# Tilt and gap error from two pairs of diffraction orders

I want the illumination tilt $\theta$, gap error $z$ and lateral offset $X$ of a wafer mark under an imprint alignment microscope. The wavelength is $\lambda$ = 640 nm and the mark period $p$ = 2.4 µm. I read the position from orders $\pm1$ and $\pm3$ while changing the gap by known steps $d=0,\pm D$, with $D$ = 10 µm. The rounded readings are made for this exercise and carry independent errors of standard deviation $\sigma$ = 0.05 nm.

| Reading (nm) | $d=-D$ | $d=0$ | $d=+D$ |
|---|---|---|---|
| $x_1$ | -1.11 | 3.99 | 9.24 |
| $x_3$ | -3.70 | 4.72 | 12.97 |

## Model

I assume scalar plane waves, a gap of refractive index 1, and a thin symmetric mark with equal reflection coefficients for orders $\pm n$. The optics, template included, image the nominal mark plane $y=0$ without aberration, one order pair at a time. The $y$ axis points away from the sensor, the mark sits at $(X,z)$, and $\theta>0$ sends the incident light toward $+x$, along the grating vector. The steps change neither $X$ nor $\theta$.

With $k=2\pi/\lambda$, $u=\sin\theta$, $s=n\lambda/p$ and $|u|+s<1$, the reflected orders are, up to a common factor,

$$E_\pm=e^{ik[(u\pm s)(x-X)-c_\pm(y-z)]},\qquad c_\pm=\sqrt{1-(u\pm s)^2}.$$

The reading is the point on $y=0$ where their phases agree:

$$2s(x_n-X)+(c_+-c_-)z=0.$$

Using $c_-^2-c_+^2=4us$ and expanding in $u$,

$$x_n-X=\frac{2uz}{c_++c_-}=K_n z\sin\theta\left[1+\tfrac12K_n^4u^2+O(u^4)\right],\qquad K_n=\frac1{\sqrt{1-(n\lambda/p)^2}}.$$

I keep the leading term, which requires $K_n^4u^2\ll1$. Here $K_1$ = 1.038 and $K_3$ = 1.667.

## Inversion

Replacing $z$ by $z+d$ gives

$$x_n(d)=X+K_n(b+ud),\qquad b=uz,$$

which is linear in $X$, $b$ and $u$. Since the steps sum to zero, the least-squares equations separate. The row means $\bar x_n$ fix $X$ and $b$, and the differences $w_n=x_n(D)-x_n(-D)$ fix $u$. With $\Delta=K_3-K_1$ and $Q=K_1^2+K_3^2$,

$$u=\frac{K_1w_1+K_3w_3}{2DQ},\qquad b=\frac{\bar x_3-\bar x_1}{\Delta},\qquad X=\frac{K_3\bar x_1-K_1\bar x_3}{\Delta}.$$

## Errors and result

Each mean has variance $\sigma^2/3$, each difference has $2\sigma^2$, and all four are uncorrelated. Hence

$$\sigma_u=\frac{\sigma}{D\sqrt{2Q}},\qquad \sigma_b=\frac{\sigma}{\Delta}\sqrt{\frac23},\qquad \sigma_X=\frac{\sigma}{\Delta}\sqrt{\frac Q3}.$$

As $b$ and $u$ are uncorrelated, first-order propagation through $z=b/u$ and $\theta=\arcsin u$ gives

$$\sigma_z^2=\frac{\sigma_b^2+z^2\sigma_u^2}{u^2},\qquad \sigma_\theta=\frac{\sigma_u}{\cos\theta}.$$

| Parameter | Estimate | Standard error |
|---|---|---|
| $\theta$ (rad) | 4.997 × 10⁻⁴ | 1.8 × 10⁻⁶ |
| $z$ (µm) | 1.98 | 0.13 |
| $X$ (nm) | 3.01 | 0.09 |

The squared residuals, divided by $\sigma^2$, sum to 3.5 for 3 degrees of freedom. The first dropped term has relative size 9.6 × 10⁻⁷ for $n=3$.

At $d=0$, tilt and gap error together shift the first-order reading by 1.03 nm and the third-order reading by 1.65 nm. The term $\sigma_b^2$ supplies 99.7% of the variance of $z$, so my gap estimate is limited by the comparison between orders.

The gap step $d$ moves each reading along a straight line of slope $K_n\sin\theta$, plotted here with the six data points for the fitted $\theta$, $z$ and $X$. The two lines cross where the step cancels the gap error, at $d=-z$ = -1.98 µm, and there both order pairs read the true offset $X$ = 3.01 nm. The slopes thus give the tilt, while the crossing gives the gap error and the offset.

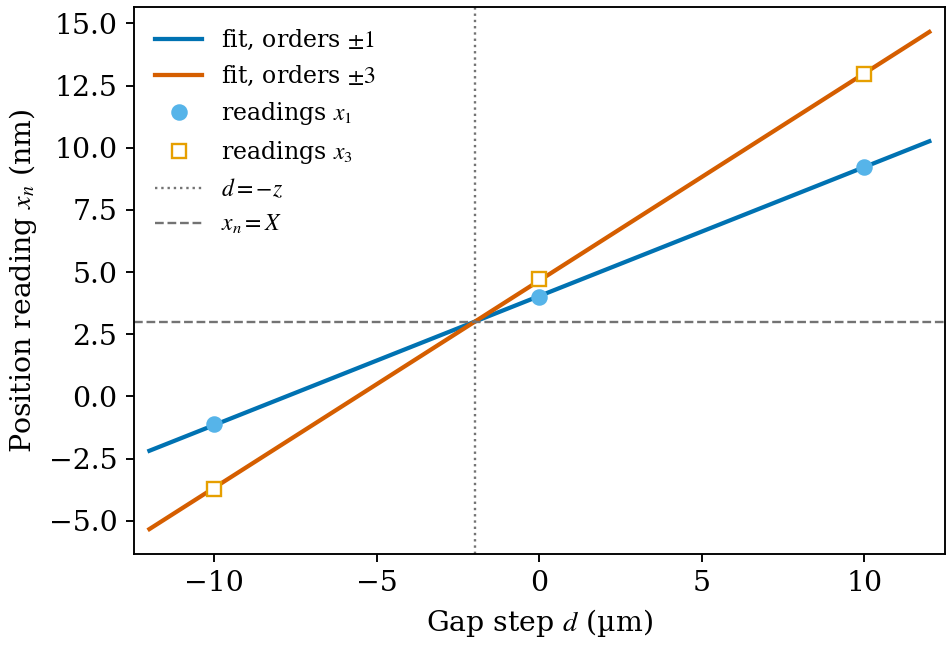

That comparison also carries systematic errors through. A constant offset $\varepsilon$ in the $x_3$ row leaves $u$ unchanged and gives

$$\delta z=\frac{\varepsilon}{u\Delta},\qquad \delta X=-\frac{K_1\varepsilon}{\Delta}.$$

For an assumed $\varepsilon$ = 0.1 nm these are 0.32 µm and −0.16 nm, both larger in magnitude than the standard errors. The fit absorbs this offset into $b$ and $X$, so I cannot detect it from the residuals.